Dear colleague,

Your reverse Monte Carlo (RMC) program judges each move by its effect on the misfit to your data, and no energy enters it. I shall show, under the premises below, that a large RMC box nevertheless has the structure of an equilibrium fluid with a pair potential, and that this fluid has the greatest entropy of all ensembles with the same average pair data. The strength of the potential is the remaining misfit divided by $N\sigma^2$, where $N$ is the number of particles and $\sigma$ the tolerance you give the data. To keep the same fit in a larger box you must therefore reduce $\sigma^2$ as $1/N$.

## 1. Premises

**P1 (particles).** There are $N$ identical particles in a periodic cube of volume $V$, and the density $\rho=N/V$ stays fixed when $N$ changes. A configuration $X$ is the list of their positions, and $\mathbf r_{ij}$ is the nearest-image separation of a pair. The function $\Theta(X)$ is 0 if two particles are closer than a chosen core diameter, and 1 otherwise. The allowed configurations fill a non-zero volume, and I call the uniform distribution over them the reference fluid.

**P2 (data).** You supply $m$ readings $d_k$, which do not change with $N$, and tolerances $\sigma_k>0$. The counterpart of each reading in the box is a sum over pairs,

$$a_k(X)=c_k+\frac1N\sum_{i<j}f_k(\mathbf r_{ij}),\tag{1}$$

with a constant $c_k$ and a bounded, even function $f_k$, which may depend on the box. Writing $a$ for the vector of the $a_k$, I measure the misfit by

$$\chi^2(a)=\sum_{k=1}^m\frac{(a_k-d_k)^2}{\sigma_k^2}.\tag{2}$$

**P3 (moves).** A trial move from $X$ to $X'$ is proposed with a symmetric probability density, $t(X,X')=t(X',X)$. It is rejected if $\Theta(X')=0$ and otherwise accepted with probability $\min[1,e^{-\Delta\chi^2/2}]$, where $\Delta\chi^2$ is the new value minus the old. After a rejection the old configuration is counted again. The chain is irreducible and aperiodic on the allowed configurations.

A fourth premise, on the limit of large $N$, follows in section 4.

Both the pair distribution function and the structure factor have the form (1). For the first, let $n_k(X)$ be the number of pairs, each counted once, whose separation lies in a spherical shell of volume $v_k$ that fits inside the box. I normalise it by the ideal-gas count at large $N$:

$$g_k=\frac{n_k}{n_k^{\rm id}},\qquad n_k^{\rm id}=\tfrac12N\rho v_k.\tag{3}$$

This is (1) with $c_k=0$, and with $f_k=2/(\rho v_k)$ inside the shell and zero outside.

For the second, take the wavevectors $\mathbf q\neq0$ allowed by the periodic box and define $\rho_{\mathbf q}=\sum_je^{i\mathbf q\cdot\mathbf r_j}$. Separating the diagonal terms of the double sum gives $|\rho_{\mathbf q}|^2=N+2\sum_{i<j}\cos(\mathbf q\cdot\mathbf r_{ij})$. Let the shell $q_-<q<q_+$, numbered $k$, contain $M_k$ pairs $\pm\mathbf q$, and let sums over $\mathbf q$ run over one member of each pair. The structure factor averaged over the shell is

$$S_k=\frac1{M_k}\sum_{\mathbf q}\frac{|\rho_{\mathbf q}|^2}{N},$$

which is (1) with $c_k=1$ and $f_k=(2/M_k)\sum_{\mathbf q}\cos(\mathbf q\cdot\mathbf r)$. In a large box the sums become integrals, with $V/(2\pi)^3$ wavevectors per unit volume of $\mathbf q$ space. The average over directions turns the cosine into $\sin(qr)/(qr)$, and the radial integrals with weight $q^2$ give

$$\mu_k\equiv\frac{M_k}{N}=\frac{q_+^3-q_-^3}{12\pi^2\rho},\qquad f_k(r)=\frac{6\,[\sin qr-qr\cos qr]_{q_-}^{q_+}}{(q_+^3-q_-^3)\,r^3}.\tag{4}$$

## 2. What the chain samples

Consider the distribution

$$P(X)=\frac{\Theta(X)\,e^{-\chi^2/2}}{\int\Theta\,e^{-\chi^2/2}\,dX},\tag{5}$$

with $\chi^2$ evaluated at $a(X)$. For two allowed configurations with misfits $\chi^2$ and $\chi'^2$, the probability flow from $X$ to $X'$ is proportional to

$$t(X,X')\,e^{-\chi^2/2}\min[1,e^{-(\chi'^2-\chi^2)/2}]=t(X,X')\min[e^{-\chi^2/2},e^{-\chi'^2/2}].$$

The right side is unchanged when $X$ and $X'$ are exchanged, so detailed balance holds. Integrating over $X'$ shows that the flow out of $X$ equals the flow into it, and $P$ is stationary. By the ergodic theorem for irreducible Markov chains, averages along the run converge to averages over $P$. Thus RMC samples a Boltzmann distribution in which $\chi^2/2$ takes the place of the energy divided by $k_BT$. Because $\chi^2$ is quadratic in pair sums, this energy contains products of two pair terms, which couple up to four particles.

## 3. Linearising one move

Take histogram data, $a_k=g_k$ and $d_k=g_k^{\rm exp}$. A move that changes the counts by $\Delta n_k$ changes $g_k$ by $\Delta n_k/n_k^{\rm id}$. Expanding the squares in (2) gives

$$\frac{\Delta\chi^2}{2}=\sum_k\frac{g_k-g_k^{\rm exp}}{\sigma_k^2n_k^{\rm id}}\,\Delta n_k+\sum_k\frac{(\Delta n_k)^2}{2\sigma_k^2(n_k^{\rm id})^2}.$$

Now compare a Metropolis simulation at temperature $T$ with a pair potential equal to $u_k$ throughout shell $k$. Its acceptance probability is $\min[1,e^{-\Delta U/k_BT}]$ with $\Delta U=\sum_ku_k\Delta n_k$. The term linear in $\Delta n_k$ matches this rule if

$$\frac{u_k}{k_BT}=\frac{g_k-g_k^{\rm exp}}{\sigma_k^2\,n_k^{\rm id}}.\tag{6}$$

A shell with too many pairs is made repulsive, and one with too few is made attractive. The temperature is a free label, since (6) fixes the ratio $u_k/k_BT$ and neither quantity separately.

Equation (6) is not yet a pair potential, because its right side changes with the configuration, and I have left out the quadratic term. The next two sections replace $g_k$ by a constant and bound the whole remainder, for any data of the form (1).

## 4. The self-consistent pair potential

For a constant vector $\lambda$ with $m$ components define

$$P_\lambda(X)=\frac{\Theta(X)\,e^{-N\lambda\cdot a(X)}}{Z(\lambda)},\qquad Z(\lambda)=\int\Theta\,e^{-N\lambda\cdot a}\,dX.$$

By (1), the exponent is a constant plus a sum over pairs. Hence $P_\lambda$ is the canonical distribution of a fluid with the hard cores and the pair potential

$$\frac{u(\mathbf r)}{k_BT}=\sum_k\lambda_kf_k(\mathbf r).\tag{7}$$

Let $A(\lambda)$ be the mean of $a$ in this fluid, and let $C(\lambda)$ be $N$ times its covariance matrix. Since $a$ is bounded, I may differentiate under the integral:

$$A_k=-\frac1N\frac{\partial\ln Z}{\partial\lambda_k},\qquad C_{kl}=N(\langle a_ka_l\rangle_\lambda-A_kA_l)=-\frac{\partial A_k}{\partial\lambda_l}.\tag{8}$$

A covariance matrix is positive semidefinite. Integrating the last relation along the straight line from $\lambda'$ to $\lambda$, with $\eta=\lambda-\lambda'$, therefore gives

$$\eta\cdot[A(\lambda)-A(\lambda')]=-\int_0^1\eta\cdot C(\lambda'+\xi\eta)\,\eta\,d\xi\le0.\tag{9}$$

Guided by (6), I seek the potential whose coefficients are set by the mean misfit of the fluid that it generates. With $s_k=N\sigma_k^2$, the condition on this vector $\lambda^*$ is

$$\lambda_k^*=\frac{\bar a_k-d_k}{s_k},\qquad\bar a=A(\lambda^*).\tag{10}$$

For histogram data, (7) gives $u_k/k_BT=2\lambda_k^*/(\rho v_k)$, and by (3) this is (6) with $g_k$ replaced by its mean.

Equation (10) has a unique solution. To see this, form

$$\Phi(\lambda)=\frac1N\ln Z(\lambda)+\lambda\cdot d+\frac12\sum_ks_k\lambda_k^2.$$

By (8) its gradient has the components $-A_k+d_k+s_k\lambda_k$, and their vanishing is equivalent to (10). Its Hessian is $C+\mathrm{diag}(s_k)$, with no eigenvalue below the smallest $s_k$. So $\Phi$ is strictly convex and grows at least quadratically at large $|\lambda|$, and it has a single stationary point, its minimum. The argument does not require that any configuration reproduce your readings. I write $P_*$ for $P_{\lambda^*}$ and call it the pair fluid.

**P4 (large boxes).** As $N\to\infty$, the functions $A(\lambda)$ and $C(\lambda)$ converge uniformly on a closed, bounded, convex set that contains $\lambda=0$ and every $\lambda$ used below. The limit of $C$ is positive definite on this set.

Under P4 the variances of the $a_k$ in the pair fluid fall as $1/N$. Moreover, in the limit (9) is a strict inequality for $\eta\ne0$, so that different vectors $\lambda$ give different limiting means.

## 5. RMC and the pair fluid have the same averages

Write $a-d=(\bar a-d)+(a-\bar a)$ in (2), and use $(\bar a_k-d_k)/\sigma_k^2=N\lambda_k^*$ from (10). With no term dropped,

$$\tfrac12\chi^2(a)=\tfrac12\chi^2(\bar a)+N\lambda^*\cdot(a-\bar a)+W(a),\qquad W(a)=\sum_k\frac{(a_k-\bar a_k)^2}{2\sigma_k^2}.\tag{11}$$

Insert this in (5). The constants cancel against the normalisation, and the linear term produces $P_*$:

$$P(X)=P_*(X)\,\frac{e^{-W}}{\langle e^{-W}\rangle_*}.\tag{12}$$

The numerator is at most 1, because $W\ge0$. For the denominator, Jensen's inequality gives $\langle e^{-W}\rangle_*\ge e^{-\langle W\rangle_*}$. Since $\bar a$ is the mean of $a$ in the pair fluid, (8) gives

$$\langle W\rangle_*=\sum_k\frac{C_{kk}(\lambda^*)}{2s_k}\equiv K.$$

Together these yield, for every configuration,

$$P(X)\le e^KP_*(X).\tag{13}$$

Hold the $s_k$ fixed as $N$ grows. By P4, $K$ then stays bounded. Multiply (13) by $(B-\langle B\rangle_*)^2$, where $B(X)$ is any property of the configuration, and integrate:

$$\langle(B-\langle B\rangle_*)^2\rangle_P\le e^K\,\mathrm{Var}_*B.\tag{14}$$

Thus every property whose variance vanishes in the large pair fluid takes the same value in the large RMC box. This is the sense in which the two states coincide. The property need not be a pair sum: (14) covers a normalised histogram of bond angles, provided its variance vanishes in the pair fluid. Such a histogram is then fixed by the density, the cores and the potential (7), and it holds no information on your sample beyond what went into these.

For the fitted quantities there is a bound without the exponential. Define the relative entropy $D(Q\|P_*)=\int Q\ln(Q/P_*)\,dX$ of a distribution $Q$. By Gibbs' inequality it is positive unless $Q=P_*$, when it is zero. Taking the logarithm of (12) and averaging over $P$ gives

$$D(P\|P_*)+\langle W\rangle_P=-\ln\langle e^{-W}\rangle_*\le K.$$

Both terms on the left are non-negative, so each is at most $K$, and so is each term of the sum $\langle W\rangle_P$. Therefore

$$D(P\|P_*)\le K,\qquad\langle(a_k-\bar a_k)^2\rangle_P\le\frac{2s_kK}{N}.\tag{15}$$

The second bound shows that the fluctuating coefficient $(a_k-d_k)/s_k$ approaches $\lambda_k^*$ in mean square. You can therefore read the potential off the residuals of a large run, by (10) and (7).

## 6. Maximum entropy

Let $Q$ be any distribution on the allowed configurations, with entropy $H[Q]=-\int Q\ln Q\,dX$ in units of $k_B$. On these configurations $\ln P_*=-N\lambda^*\cdot a-\ln Z(\lambda^*)$, so the definition of $D$ gives

$$H[Q]=\ln Z(\lambda^*)+N\lambda^*\cdot\langle a\rangle_Q-D(Q\|P_*).$$

Subtracting the same relation for $Q=P_*$ leaves

$$H[Q]-H[P_*]=N\lambda^*\cdot(\langle a\rangle_Q-\bar a)-D(Q\|P_*).\tag{16}$$

If $\langle a\rangle_Q=\bar a$, the right side is $-D\le0$. Hence among all ensembles with the mean data $\bar a$, including those with many-body forces, the pair fluid has the greatest entropy, and no other reaches it. For $Q=P$ at fixed $s_k$, the bounds (15) make the right side of (16) at most of order $\sqrt N$ in magnitude. The difference in entropy per particle between RMC and the pair fluid therefore tends to zero.

The means $\bar a_k$ differ from your readings by $s_k\lambda_k^*$. To see what selects them, evaluate (11) at $a=\langle a\rangle_Q$ and subtract it from (16). The terms in $\lambda^*$ cancel:

$$H[Q]-\tfrac12\chi^2(\langle a\rangle_Q)=H[P_*]-\tfrac12\chi^2(\bar a)-D(Q\|P_*)-W(\langle a\rangle_Q).$$

Since $D$ and $W$ are non-negative, the pair fluid maximises, over all ensembles, the entropy minus half the $\chi^2$ of the mean data.

## 7. How the tolerance must scale

**Fixed misfit.** In the limit of P4, (10) contains $N$ and $\sigma_k$ through the product $s_k$ alone. It still has no more than one solution, because two solutions differing by $\eta$ would make the left side of (9) equal to $\sum_ks_k\eta_k^2>0$. Holding the $s_k$ fixed therefore leads to a definite limiting potential and misfit. Conversely, suppose that the misfits $\delta_k=\bar a_k-d_k$ tend to fixed values. These fix the limiting means and so, by section 4, the limiting $\lambda^*$. For every $k$ whose limiting $\delta_k$ and $\lambda_k^*$ are non-zero, (10) then demands

$$\sigma_k^2=\frac{\delta_k}{N\lambda_k^*}\propto\frac1N.\tag{17}$$

Along such a sequence of boxes $\chi^2(\bar a)=N\sum_ks_k(\lambda_k^*)^2$ grows in proportion to $N$, although the fit stays the same. A tolerance that keeps the fit is thus a coupling constant of the sampler, and it cannot be identified with a fixed error bar.

**Fixed tolerance.** For the remaining two cases take a common $\sigma$, with $s=N\sigma^2$. Let $a^0=A(0)$ be the means of the reference fluid. Inequality (9) with $\lambda'=0$ says that $\lambda^*\cdot\bar a\le\lambda^*\cdot a^0$. With (10) and the Cauchy–Schwarz inequality,

$$s|\lambda^*|^2=\lambda^*\cdot(\bar a-d)\le\lambda^*\cdot(a^0-d)\le|\lambda^*|\,|a^0-d|,$$

and so

$$|\lambda^*|\le\frac{|a^0-d|}{N\sigma^2}.\tag{18}$$

If you keep $\sigma$ fixed and enlarge the box, the potential vanishes at least as fast as $1/N$, and by P4 $\bar a$ tends to $a^0$. For a common $\sigma$ the second bound in (15) equals $\sum_lC_{ll}/N$, so the RMC values follow $\bar a$. In this limit the box returns the pair data of the reference fluid, whatever your readings are.

**Vanishing $s$.** Suppose that some potential of the form (7), with coefficients $\lambda^d$, reproduces your readings: $A(\lambda^d)=d$. Then (9) and (10) give $s(\lambda^*-\lambda^d)\cdot\lambda^*\le0$, hence $|\lambda^*|\le|\lambda^d|$ and

$$|\bar a-d|\le s\,|\lambda^d|.\tag{19}$$

Taking $N\to\infty$ first and $s\to0$ afterwards thus sends $\bar a$ to $d$ and $\lambda^*$ to $\lambda^d$. In this order of limits RMC yields the maximum-entropy fluid that reproduces your readings.

## 8. A structure-factor peak in numbers

Take a model liquid, standing in for a silicon melt, and fit a single reading $d$ of its structure factor $S$ in one shell. In place of the hard cores I assume a Gaussian reference: the $M$ amplitudes $\rho_{\mathbf q}$ of the shell are independent complex Gaussian variables with zero mean, uniform phase and $\langle|\rho_{\mathbf q}|^2\rangle=NS_0$. I use (4) for $M=\mu N$ and $f(r)$ at every box size. The steps of sections 4, 5 and 7 carry over with this weight in place of $\Theta$, wherever $Z$ is finite.

Each $y=|\rho_{\mathbf q}|^2/N$ is then exponentially distributed with mean $S_0$. The factor $e^{-N\lambda S}$ is a product of $M$ factors $e^{-\lambda y/\mu}$, so that for $\lambda>-\mu/S_0$

$$\frac{Z(\lambda)}{Z(0)}=\left[\int_0^\infty e^{-y/S_0-\lambda y/\mu}\frac{dy}{S_0}\right]^M=\left(1+\frac{\lambda S_0}{\mu}\right)^{-M}.$$

Equation (8) gives $1/A=1/S_0+\lambda/\mu$ and $C=A^2/\mu$. Both are independent of $N$, and P4 holds on closed, bounded intervals in that range. With $\bar S=A(\lambda^*)$ and $\tau=\mu N\sigma^2$, condition (10) becomes

$$\bar S-d=\tau\,(1/\bar S-1/S_0).\tag{20}$$

Multiplying by $\bar S$ gives a quadratic whose roots have the product $-\tau$, and its positive root is

$$\bar S=\tfrac12\left[d-\tau/S_0+\sqrt{(d-\tau/S_0)^2+4\tau}\right].\tag{21}$$

The RMC average can be found independently. The mean of $M$ independent exponential variables has a gamma distribution, so (5) reduces to

$$P(S)\propto S^{M-1}\exp\left[-\frac{MS}{S_0}-\frac{(S-d)^2}{2\sigma^2}\right],\tag{22}$$

whose moments I obtain by numerical integration.

I assume a density of 55 nm$^{-3}$ and $S_0$ = 1.2, and take a made-up reading $d$ = 1.7 for the shell from 26 to 28 nm$^{-1}$. The numbers that follow belong to this model and are not properties of silicon. Equation (4) gives $\mu$ = 0.672. The first maximum of $f$ beyond $r=0$ lies at $r_1$ = 0.286 nm, where $f$ = 0.253. Since the reading exceeds $S_0$, $\lambda^*$ is negative, and the potential $u/k_BT=\lambda^*f$ has a well there. The table lists $\bar S$ from (21), $\lambda^*$ from (10), and the RMC mean from (22) minus $\bar S$.

| $N$ | $\sigma$ | $\tau$ | $\bar S$ | $\lambda^*$ | $u(r_1)/k_BT$ | $\langle S\rangle_P-\bar S$ |
|---|---|---|---|---|---|---|
| 1000 | 0.01 | 0.0672 | 1.684 | −0.161 | −0.0407 | −5.7 × 10⁻⁵ |
| 10000 | 0.01 | 0.672 | 1.568 | −0.132 | −0.0333 | −3.9 × 10⁻⁵ |
| 100000 | 0.01 | 6.72 | 1.294 | −0.0406 | −0.0103 | −3.1 × 10⁻⁶ |
| 100000 | 0.001 | 0.0672 | 1.684 | −0.161 | −0.0407 | −5.7 × 10⁻⁷ |

In the first three rows the tolerance is fixed. As the box grows, the well becomes shallower and $\bar S$ sinks away from the reading towards $S_0$. Setting $\bar S=(d+S_0)/2$ in (20) gives $\tau=S_0(d+S_0)/2$, so half the excess of the reading over the reference is lost at $N$ = 2.59 × 10⁴.

The last column shows how closely the pair fluid reproduces the RMC mean. The agreement does not extend to the fluctuations of the fitted quantity, which the factor $e^{-W}$ in (12) narrows. In the first row the standard deviation of $S$ is 0.0099 under RMC and $\bar S/\sqrt M$ = 0.065 in the pair fluid.

In the fourth row I have enlarged the box of the first row by a factor of 100 and divided $\sigma^2$ by the same factor, as (17) prescribes. The fitted peak and the potential return to the values of the first row, although $\chi^2(\bar S)$ rises from 2.59 to 259. The gap between the RMC mean and the mean of the pair fluid shrinks by a factor of 100.

The mean structure factor $\bar S$ from (21) is plotted against $N$ for $d$ = 1.7, $S_0$ = 1.2 and $\mu$ = 0.672. At a fixed tolerance it sinks from the reading to the reference value, and reducing $\sigma$ from 0.01 to 0.001 only postpones the fall to boxes 100 times larger. If you hold $N\sigma^2$ at 0.1 instead, $\bar S$ stays at 1.684 for every box size.

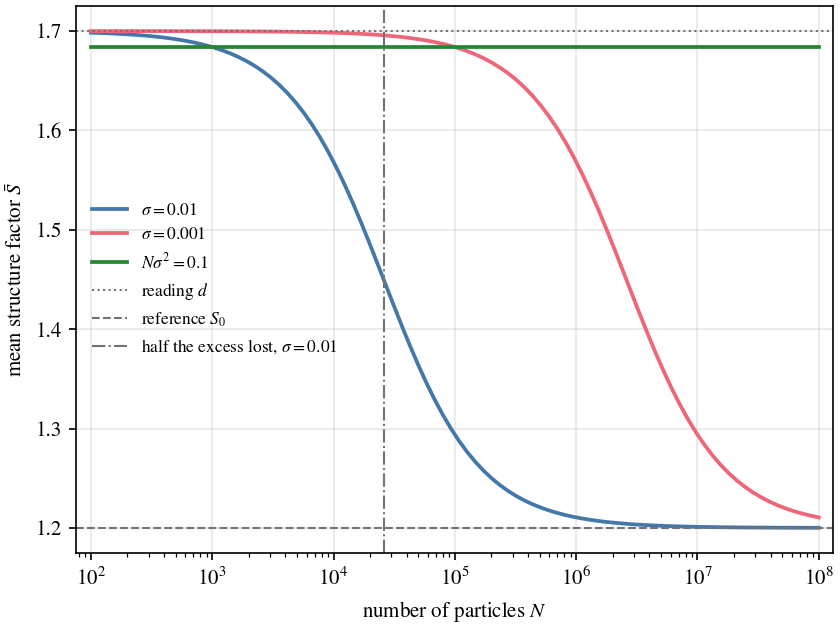

With best regards